# The Gupta–Bleuler condition and the decoupling of scalar and longitudinal photons

**1. At the Lagrangian: premises, and what is still missing from Maxwell's theory.**

The metric is $g_{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$. Units are Heaviside–Lorentz with $\hbar=c=1$ until the numerical illustration. The field occupies a periodic cube of volume $V$. We write $k^\mu=(\omega,\mathbf k)$ with $\omega=|\mathbf k|$, and $kx=\omega t-\mathbf k\cdot\mathbf x$. The mode $\mathbf k=0$ is left out. Accordingly $\delta_V(\mathbf x)=V^{-1}\sum_{\mathbf k\neq0}e^{i\mathbf k\cdot\mathbf x}$ replaces the delta function, and a charge density stands for its deviation from its mean over the cube.

The current $j^\mu$ is prescribed and conserved. It is zero in comments 2 to 9 and static from comment 10 on. The Lagrangian density is that of the Feynman gauge,

$$\mathcal L=-\tfrac12\,\partial_\mu A_\nu\,\partial^\mu A^\nu-j_\mu A^\mu .\tag{1}$$

Its Euler–Lagrange equation is $\Box A^\mu=j^\mu$. With $F^{\mu\nu}=\partial^\mu A^\nu-\partial^\nu A^\mu$ and $\partial\cdot A=\partial_\mu A^\mu$, this reads

$$\partial_\mu F^{\mu\nu}=j^\nu-\partial^\nu(\partial\cdot A).\tag{2}$$

Maxwell's equations lack the last term. The theory (1) therefore needs a supplementary condition that removes it.

**2. At the mode expansion: why four polarisations appear.**

Each of the four components of $A^\mu$ obeys its own wave equation, so each $\mathbf k$ needs four basis vectors. Choose real unit vectors $\mathbf e_1,\mathbf e_2$, perpendicular to each other and to $\mathbf k$, and set

$$\epsilon_0^\mu=(1,\mathbf 0),\qquad \epsilon_{1,2}^\mu=(0,\mathbf e_{1,2}),\qquad \epsilon_3^\mu=(0,\mathbf k/\omega).$$

The label $r=0$ is called scalar, $r=1,2$ transverse and $r=3$ longitudinal. Define $\zeta_0=-1$ and $\zeta_1=\zeta_2=\zeta_3=1$. Because the three spatial vectors are an orthonormal basis,

$$\epsilon_r\cdot\epsilon_s=g_{rs},\qquad \sum_r\zeta_r\,\epsilon_r^\mu\epsilon_r^\nu=-g^{\mu\nu}.\tag{3}$$

Moreover $k^\mu=\omega(\epsilon_0^\mu+\epsilon_3^\mu)$, which gives $k\cdot\epsilon_0=\omega$, $k\cdot\epsilon_3=-\omega$ and $k\cdot\epsilon_{1,2}=0$. The general self-adjoint solution of $\Box A^\mu=0$ is

$$A^\mu(x)=\sum_{\mathbf k,r}\frac{\epsilon_r^\mu(\mathbf k)}{\sqrt{2V\omega}}\left[a_r(\mathbf k)\,e^{-ikx}+a_r^\dagger(\mathbf k)\,e^{ikx}\right].\tag{4}$$

The part containing $e^{-ikx}$ is the positive-frequency part $A^{(+)}$, and its adjoint is $A^{(-)}$. The argument $\mathbf k$ is suppressed when a single wave vector is meant.

**3. At the commutator: where the minus sign comes from.**

The momentum conjugate to $A^\mu$ is $\pi_\mu=\partial\mathcal L/\partial\dot A^\mu=-\dot A_\mu$. Canonical quantisation thus requires, at equal times,

$$[A^\mu(\mathbf x),\dot A^\nu(\mathbf y)]=-ig^{\mu\nu}\delta_V(\mathbf x-\mathbf y),\tag{5}$$

with the fields commuting among themselves and the momenta likewise. These relations are met by

$$[a_r(\mathbf k),a_s^\dagger(\mathbf k')]=-g_{rs}\,\delta_{\mathbf k\mathbf k'},\qquad [a_r(\mathbf k),a_s(\mathbf k')]=0.\tag{6}$$

To check (5), insert (4). The two cross terms each bring a factor $i\omega$ from the time derivative, and the commutator becomes

$$\sum_{\mathbf k,r}\frac{i\,\zeta_r\epsilon_r^\mu\epsilon_r^\nu}{2V}\left[e^{i\mathbf k\cdot(\mathbf x-\mathbf y)}+e^{-i\mathbf k\cdot(\mathbf x-\mathbf y)}\right],$$

which is (5) by (3). In $[A,A]$ and $[\dot A,\dot A]$ the two exponentials enter with opposite signs and cancel under $\mathbf k\to-\mathbf k$. Since a Fourier transformation expresses each $a_r$ through $A$ and $\dot A$, there is no other solution. The sign in $[a_0,a_0^\dagger]=-1$ is inherited from the metric.

Define the vacuum by $a_r(\mathbf k)|0\rangle=0$ for all $r$ and $\mathbf k$, with $\langle0|0\rangle=1$. The states of the free field are polynomials in the creation operators applied to $|0\rangle$. The dagger is the adjoint with respect to the Hermitian form $\langle\cdot|\cdot\rangle$, and "norm" means $\langle\psi|\psi\rangle$. From (6), $a_0(a_0^\dagger)^n|0\rangle=-n(a_0^\dagger)^{n-1}|0\rangle$, and repeating this step gives

$$\langle0|a_0^n(a_0^\dagger)^n|0\rangle=(-1)^n\,n!\,.\tag{7}$$

The form is indefinite, so it cannot define probabilities on the whole state space.

**4. At the Hamiltonian: negative norm does not mean negative energy.**

The energy and momentum that follow from (1) are

$$H=-\tfrac12\int\mathrm d^3x\,\bigl(\dot A_\mu\dot A^\mu+\nabla A_\mu\cdot\nabla A^\mu\bigr),\qquad \mathbf P=\int\mathrm d^3x\,\dot A_\mu\nabla A^\mu .$$

We take both in normal order, with creation operators on the left. On inserting (4), the terms with two annihilators or two creators pair $\mathbf k$ with $-\mathbf k$. In $H$ they carry the factor $\mathbf k^2-\omega^2=0$. In $\mathbf P$ they are odd in $\mathbf k$ and cancel. The mixed terms, reduced with (3), give for $P^\mu=(H,\mathbf P)$

$$P^\mu=\sum_{\mathbf k}k^\mu\left(a_1^\dagger a_1+a_2^\dagger a_2+a_3^\dagger a_3-a_0^\dagger a_0\right).\tag{8}$$

The minus sign in (8) and the one in (6) compensate, so $[H,a_r^\dagger]=\omega a_r^\dagger$ for all four $r$. The scalar photon $a_0^\dagger|0\rangle$ has the energy eigenvalue $+\omega$ and the norm $-1$.

One could try to repair the norm by letting $a_0^\dagger$ annihilate the vacuum. The states $a_0^n|0\rangle$ would then have norm $n!$. But $[H,a_0]=-\omega a_0$ would put them at $n\omega$ below that vacuum, and the energy would have no lower bound. We keep the vacuum of comment 3 and restrict the states.

**5. At the Lorenz condition: why half of it is imposed.**

The equation $\partial\cdot A=0$ cannot hold between operators. By (5), at equal times,

$$[\partial\cdot A(\mathbf x),A^0(\mathbf y)]=[\dot A^0(\mathbf x),A^0(\mathbf y)]=i\,\delta_V(\mathbf x-\mathbf y),$$

whereas the zero operator commutes with everything.

Next differentiate (4). The derivative brings down $-ik_\mu$, and the products $k\cdot\epsilon_r$ of comment 2 remove the transverse terms:

$$(\partial\cdot A)^{(+)}=-i\sum_{\mathbf k}\sqrt{\frac{\omega}{2V}}\;(a_0-a_3)\,e^{-ikx}.\tag{9}$$

The adjoint of (9) turns the vacuum into a sum of the nonzero vectors $(a_0^\dagger-a_3^\dagger)|0\rangle$. The demand $\partial\cdot A\,|\psi\rangle=0$ would therefore exclude the vacuum itself. The Gupta–Bleuler condition uses the annihilating half: a state is called physical if

$$(\partial\cdot A)^{(+)}(x)\,|\psi\rangle=0\quad\text{for all }x.$$

Multiplying by $e^{-i\mathbf k\cdot\mathbf x}$ and integrating over the cube isolates one term of (9). The condition is thus equivalent to

$$\boxed{\,[a_0(\mathbf k)-a_3(\mathbf k)]\,|\psi\rangle=0\quad\text{for every }\mathbf k.\,}\tag{10}$$

It is linear, so the physical states form a subspace. For a physical $|\phi\rangle$, the adjoint statement is $\langle\phi|(\partial\cdot A)^{(-)}=0$. Between two physical states the positive-frequency half vanishes to the right and the negative-frequency half to the left. Hence $\langle\phi|\partial\cdot A|\psi\rangle=0$ at every $x$, and (2) becomes Maxwell's equation for these matrix elements.

**6. At "the physical states": the general solution of the condition.**

Replace the scalar and longitudinal operators by

$$b=\frac{a_0-a_3}{\sqrt2},\qquad d=\frac{a_0+a_3}{\sqrt2}.$$

From (6), $[b,b^\dagger]=[d,d^\dagger]=\tfrac12(-1+1)$ and $[b,d^\dagger]=[d,b^\dagger]=\tfrac12(-1-1)$, that is,

$$[b,b^\dagger]=[d,d^\dagger]=0,\qquad [b,d^\dagger]=[d,b^\dagger]=-1.\tag{11}$$

Operators of different wave vectors commute, and $b$ and $d$ commute with the transverse operators and their adjoints.

The change of variables is invertible, so every state is a polynomial in $a_1^\dagger,a_2^\dagger,b^\dagger,d^\dagger$ applied to the vacuum. Move $b$ through such a polynomial until it annihilates $|0\rangle$. By (11) each factor $d^\dagger$ of the same wave vector contributes $-1$, and all other factors contribute nothing. On the polynomials, therefore,

$$b=-\frac{\partial}{\partial d^\dagger},\qquad d=-\frac{\partial}{\partial b^\dagger},$$

the second relation following in the same way. Condition (10) says that $b(\mathbf k)|\psi\rangle=0$. It holds if and only if the polynomial contains no $d^\dagger$. The general physical state is

$$|\psi\rangle=|T\rangle+\sum_{\mathbf k}b^\dagger(\mathbf k)\,|T_{\mathbf k}\rangle+\text{terms with two or more }b^\dagger,\tag{12}$$

where $|T\rangle$ and $|T_{\mathbf k}\rangle$ are built from transverse photons alone. Scalar and longitudinal photons are allowed in a physical state, but they come in the combination $a_0^\dagger-a_3^\dagger$.

**7. At "the norm is non-negative": what happens to the admixtures.**

Each term of (12) after the first has the form $b^\dagger|\chi\rangle$ with $|\chi\rangle$ physical. For any physical $|\phi\rangle$,

$$\langle\phi|b^\dagger|\chi\rangle=\langle\chi|b|\phi\rangle^*=0.$$

These terms are null: they are orthogonal to every physical state, themselves included. In the product of two physical states, the transverse leading terms remain:

$$\langle\phi|\psi\rangle=\langle T_\phi|T_\psi\rangle,\qquad \langle\psi|\psi\rangle=\langle T|T\rangle\ge0.\tag{13}$$

The inequality holds because the transverse operators obey $[a_r,a_r^\dagger]=+1$, so their occupation-number states are orthogonal and have positive norms. Equality occurs if and only if $|T\rangle=0$.

For one photon this can be seen directly. Applying $a_0-a_3$ to $(c_0a_0^\dagger+c_3a_3^\dagger)|0\rangle$ gives $-(c_0+c_3)|0\rangle$. The state is physical when $c_3=-c_0$, and its norm $|c_3|^2-|c_0|^2$ then vanishes.

A null vector need not be the zero vector, since $\langle0|d\,b^\dagger|0\rangle=-1$. The partner that detects it, $d^\dagger|0\rangle$, is unphysical. We therefore identify physical states that differ by a null vector. By (13) the form is well defined and positive definite on the resulting classes, and each class contains one purely transverse state. The completion of this quotient is the Fock space of photons with two polarisations.

**8. At "a gauge term": the gauge function written out.**

The potential does distinguish members of a class. Using $a_0=(d+b)/\sqrt2$, $a_3=(d-b)/\sqrt2$ and $k^\mu=\omega(\epsilon_0^\mu+\epsilon_3^\mu)$, the non-transverse part of (4) contains

$$\epsilon_0^\mu a_0+\epsilon_3^\mu a_3=\frac{k^\mu}{\sqrt2\,\omega}\,d+\frac{\epsilon_0^\mu-\epsilon_3^\mu}{\sqrt2}\,b.\tag{14}$$

Take the state (12) with $\langle T|T\rangle=1$. The expectation value of $b$ vanishes by (10). The operator $d$ removes one factor $b^\dagger$ and supplies a minus sign, so $d(\mathbf k)|\psi\rangle$ equals $-|T_{\mathbf k}\rangle$ plus a null vector. By (13),

$$\langle\psi|d(\mathbf k)|\psi\rangle=-\beta_{\mathbf k},\qquad \beta_{\mathbf k}=\langle T|T_{\mathbf k}\rangle .$$

The transverse part $A_T^\mu$ of the field commutes with $b$ and $b^\dagger$, so its expectation value is the one in $|T\rangle$. Collecting the terms of (4),

$$\langle\psi|A^\mu|\psi\rangle=\langle T|A_T^\mu|T\rangle-\sum_{\mathbf k}\frac{k^\mu}{2\sqrt{V\omega^3}}\left(\beta_{\mathbf k}e^{-ikx}+\beta_{\mathbf k}^*e^{ikx}\right).$$

Since $\partial^\mu e^{\mp ikx}=\mp ik^\mu e^{\mp ikx}$, the sum is a gradient:

$$\begin{aligned}\langle\psi|A^\mu|\psi\rangle&=\langle T|A_T^\mu|T\rangle+\partial^\mu\Lambda,\\ \Lambda(x)&=\sum_{\mathbf k}\frac{-i\beta_{\mathbf k}e^{-ikx}+i\beta_{\mathbf k}^*e^{ikx}}{2\sqrt{V\omega^3}}.\end{aligned}\tag{15}$$

The function $\Lambda$ is real, and $\Box\Lambda=0$ because $k_\mu k^\mu=0$. The shift is thus a gauge transformation that preserves the Lorenz condition, and it cancels from $\langle F^{\mu\nu}\rangle$. Terms with two or more $b^\dagger$ do not enter $\Lambda$. Conversely, the choice $|T_{\mathbf k}\rangle=\beta_{\mathbf k}|T\rangle$ produces any real solution of $\Box\Lambda=0$ made of finitely many of the modes.

**9. At "the contributions cancel": in which sense they do.**

In the variables $b$ and $d$,

$$a_3^\dagger a_3-a_0^\dagger a_0=-\left(b^\dagger d+d^\dagger b\right).$$

Between physical states, $d^\dagger b$ vanishes because $b$ annihilates the ket, and $b^\dagger d$ vanishes because $b^\dagger$ annihilates the bra. With (8) and (13),

$$\boxed{\,\langle\phi|P^\mu|\psi\rangle=\sum_{\mathbf k}k^\mu\sum_{r=1,2}\langle T_\phi|a_r^\dagger a_r|T_\psi\rangle .\,}\tag{16}$$

The energy and momentum of the free field come from the transverse photons alone, and the expectation value of the energy is non-negative.

This is a statement about matrix elements. The null vector $b^\dagger|0\rangle$ still satisfies $Hb^\dagger|0\rangle=\omega\,b^\dagger|0\rangle$, but the right-hand side is again null. In general (8) and (11) give $[H,b]=-\omega b$ and $[H,b^\dagger]=\omega b^\dagger$. Time evolution therefore maps physical states to physical states and null vectors to null vectors. It is well defined on the classes of comment 7, where it coincides with the evolution of the transverse photons.

**10. At "now add charges": the condition changes.**

Let $j^\mu=(\rho(\mathbf x),\mathbf 0)$ be static, and define

$$\rho_{\mathbf k}=\int\mathrm d^3x\,\rho\,e^{-i\mathbf k\cdot\mathbf x},\qquad f_{\mathbf k}=\frac{\rho_{\mathbf k}}{\sqrt{2V\omega}},\qquad \eta_{\mathbf k}=\frac{f_{\mathbf k}}{\omega}.$$

We assume that $\rho$ is smooth enough for $\sum|\eta_{\mathbf k}|^2$ and $\sum\omega|\eta_{\mathbf k}|^2$ to converge. The coupling in (1) has no derivatives, so the canonical momenta and the equal-time commutators are unchanged. The Hamiltonian gains $\int\mathrm d^3x\,\rho A^0$, which involves the scalar photons alone. For each wave vector its scalar part is

$$-\omega a_0^\dagger a_0+f^*a_0+fa_0^\dagger=-\omega\,\tilde a_0^\dagger\tilde a_0+\frac{|f|^2}{\omega},\qquad \tilde a_0=a_0-\eta.\tag{17}$$

The Heisenberg equation is $\dot a_0=i[H,a_0]=-i\omega\tilde a_0$, with the solution $a_0(t)=\tilde a_0e^{-i\omega t}+\eta$. The field is therefore (4) with $\tilde a_0$ in place of $a_0$, plus a static term in $A^0$:

$$\varphi(\mathbf x)=\sum_{\mathbf k}\frac{\eta_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}+\text{c.c.}}{\sqrt{2V\omega}}=\frac1V\sum_{\mathbf k}\frac{\rho_{\mathbf k}}{\mathbf k^2}\,e^{i\mathbf k\cdot\mathbf x}.$$

The last step uses $\rho_{-\mathbf k}=\rho_{\mathbf k}^*$. This term obeys $-\nabla^2\varphi=\rho$ and is the Coulomb potential. Being static, it drops out of $\partial\cdot A$, which is still a free field and has the positive-frequency part (9) with $\tilde a_0$ for $a_0$. The Gupta–Bleuler condition becomes

$$(\tilde a_0-a_3)|\psi\rangle=0,\qquad\text{that is,}\qquad (a_0-a_3)|\psi\rangle=\eta\,|\psi\rangle.\tag{18}$$

The bare vacuum violates (18) for every mode with $\eta\neq0$. Its place is taken by

$$|\Omega\rangle=\prod_{\mathbf k}\exp\!\left(\tfrac12|\eta_{\mathbf k}|^2-\eta_{\mathbf k}\,a_0^\dagger(\mathbf k)\right)|0\rangle .$$

Indeed $a_0$ acts as $-\partial/\partial a_0^\dagger$, so $a_0|\Omega\rangle=\eta|\Omega\rangle$, and $\tilde a_0,a_1,a_2,a_3$ all annihilate $|\Omega\rangle$. By (7), the norm of $e^{-\eta a_0^\dagger}|0\rangle$ is $\sum_n(-|\eta|^2)^n/n!=e^{-|\eta|^2}$. The positive exponent in the prefactor thus gives $\langle\Omega|\Omega\rangle=1$.

The shifted operators obey (6). Comments 6 to 8, and the statements of comment 9 on energy and time evolution, therefore apply to polynomials in the shifted creation operators acting on $|\Omega\rangle$, with $\varphi$ added to $A^0$ and the constant from (17) added to $H$. The shifted scalar photons and the longitudinal photons decouple, and the constant remains as the energy of $|\Omega\rangle$:

$$E_C=\sum_{\mathbf k}\frac{|f_{\mathbf k}|^2}{\omega}=\frac1{2V}\sum_{\mathbf k}\frac{|\rho_{\mathbf k}|^2}{\mathbf k^2}.\tag{19}$$

**11. At "scalar photon exchange": the sign, and what the phrase means.**

Treat $H_I=f^*a_0+fa_0^\dagger$ as a perturbation of one mode. It connects the vacuum to $|1\rangle=a_0^\dagger|0\rangle$, with $\langle1|H_I|0\rangle=-f$ and $\langle0|H_I|1\rangle=-f^*$. The projector on this intermediate state is $|1\rangle\langle1|/\langle1|1\rangle$, and $\langle1|1\rangle=-1$. Emission and reabsorption of a scalar photon therefore shift the energy by

$$E^{(2)}=\frac{\langle0|H_I|1\rangle\langle1|H_I|0\rangle}{\langle1|1\rangle\,(0-\omega)}=+\frac{|f|^2}{\omega}.$$

This is the whole constant in (17). For an oscillator of positive norm the same formula would give $-|f|^2/\omega$. The positive sign of (19) is a consequence of the negative norm.

The attribution of this energy to scalar photons depends on the representative chosen for the state. For real $\tau$, consider in one mode

$$|\Omega_\tau\rangle=\exp\!\left[-\tau\eta\,a_0^\dagger+(\tau-1)\eta\,a_3^\dagger\right]|0\rangle .$$

It has positive norm and is an eigenvector of $a_0$ and $a_3$, with eigenvalues $\tau\eta$ and $(\tau-1)\eta$. Hence it satisfies (18). Up to a constant factor it is $\exp[(1-\tau)\eta(\tilde a_0^\dagger-a_3^\dagger)]|\Omega\rangle$, so it differs from $|\Omega\rangle$ by a series of null terms. Its normalised mean energy has a longitudinal, a scalar and a coupling part:

$$\omega|\eta|^2\left[(\tau-1)^2-\tau^2+2\tau\right]=\omega|\eta|^2=\frac{|f|^2}{\omega}.$$

At $\tau=1$ the state contains no longitudinal photons, and at $\tau=0$ it contains no scalar photons. The energy is the same for every $\tau$.

**12. At "this is Coulomb's law": the sum carried out.**

Place charges $q_1$ and $q_2$ at $\mathbf x_1$ and $\mathbf x_2$, with $\mathbf R=\mathbf x_1-\mathbf x_2$. To meet the convergence premise of comment 10, give each the Gaussian density $q_i(2\pi\sigma^2)^{-3/2}e^{-|\mathbf x-\mathbf x_i|^2/2\sigma^2}$, repeated periodically. Then

$$|\rho_{\mathbf k}|^2=e^{-\sigma^2k^2}\left(q_1^2+q_2^2+2q_1q_2\cos\mathbf k\cdot\mathbf R\right),$$

where $k$ now denotes $|\mathbf k|$. In (19) let $V\to\infty$, so that $V^{-1}\sum_{\mathbf k}\to\int\mathrm d^3k/(2\pi)^3$. The singularity $1/k^2$ is integrable in three dimensions.

The terms in $q_i^2$ describe a photon emitted and absorbed by the same charge. Each gives

$$E_{\text{self}}=\frac{q_i^2}{4\pi^2}\int_0^\infty e^{-\sigma^2k^2}\,\mathrm dk=\frac{q_i^2}{8\pi^{3/2}\sigma},$$

which is independent of $R$. The cross term describes exchange between the two charges. The angular integral of $\cos\mathbf k\cdot\mathbf R$ is $4\pi\sin(kR)/(kR)$, so the interaction energy is

$$U(R)=\frac{q_1q_2}{2\pi^2R}\,J(R),\qquad J(R)=\int_0^\infty e^{-\sigma^2k^2}\,\frac{\sin kR}{k}\,\mathrm dk.\tag{20}$$

The Gaussian factor permits differentiation under the integral:

$$J'(R)=\int_0^\infty e^{-\sigma^2k^2}\cos kR\,\mathrm dk=\frac{\sqrt\pi}{2\sigma}\,e^{-R^2/4\sigma^2}.$$

With $J(0)=0$ this integrates to $J=\tfrac\pi2\,\mathrm{erf}(R/2\sigma)$. Hence

$$U(R)=\frac{q_1q_2}{4\pi R}\,\mathrm{erf}\!\left(\frac{R}{2\sigma}\right)\;\xrightarrow{\ \sigma\to0\ }\;\frac{q_1q_2}{4\pi R}.\tag{21}$$

Like charges repel and unlike charges attract. The result holds for prescribed static charges coupled to the field (1) in unbounded space.

**13. Numerical illustration: two static charges 1 Å apart.**

In SI units each product of two charges is divided by $\varepsilon_0$. Take $q_1=q_2=e$, the elementary charge, at $R=$ 1 Å, and give the model charges an assumed width $\sigma=$ 0.1 Å.

Numerical integration over the scalar modes in (20) gives $J=$ 1.5708 and an exchange energy $U=$ 14.40 eV. Each model charge also has the self-energy 40.6 eV, which depends on the assumed width and contributes no force. By (21), $U$ lies below its point-charge limit by the fraction $\mathrm{erfc}(R/2\sigma)=$ 1.5 × 10⁻¹².

With the fine-structure constant $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, the point-charge limit is

$$U=\frac{e^2}{4\pi\varepsilon_0R}=\alpha\,\frac{\hbar c}{R}.$$

Here $\hbar c/R=$ 1973 eV is the energy of a photon of wave number $1/R$. Scalar photon exchange thus gives 14.40 eV for two like elementary charges and −14.40 eV for two opposite ones, in a state $|\Omega\rangle$ that contains no transverse photon.

The exchange energy $U$ of two like elementary charges, given by (21), is plotted against their separation on logarithmic axes, for the width $\sigma=$ 0.1 Å, for three times that width and for point charges. Scalar photon exchange follows Coulomb's law once $R$ is well above twice the width. At smaller separations the charges overlap and $U$ levels off at twice the self-energy of one charge, which for the width $\sigma$ is $2E_{\text{self}}=$ 81.2 eV.

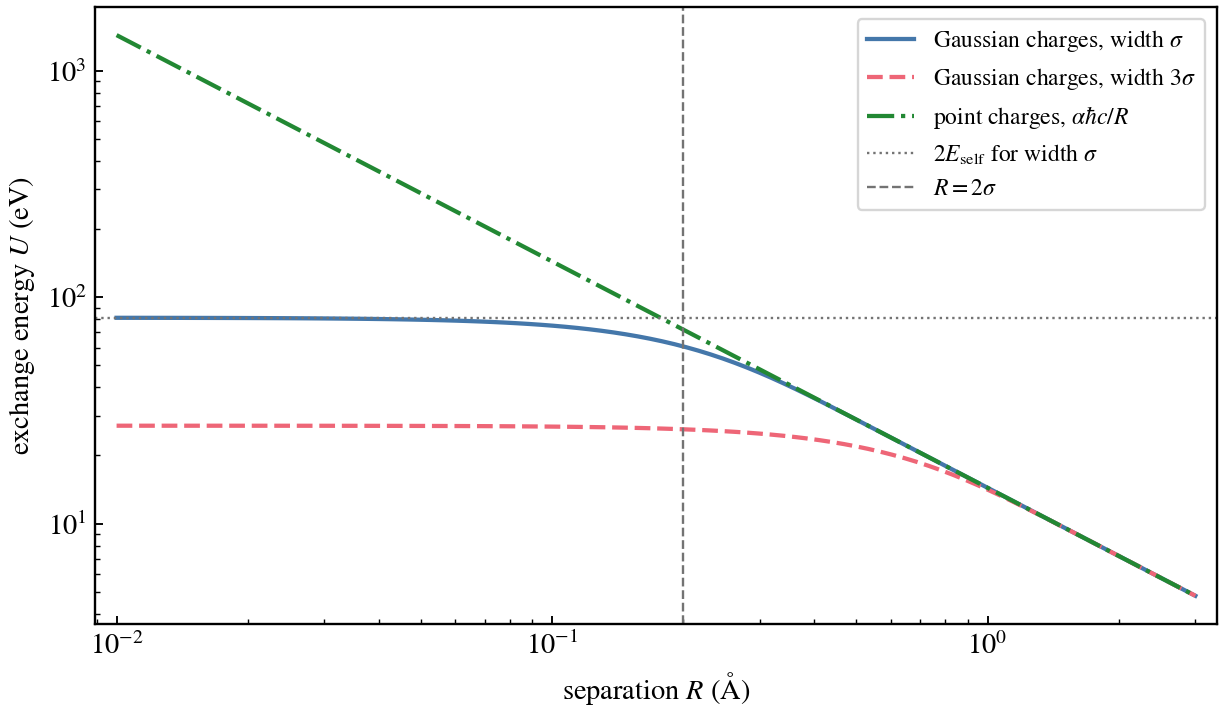

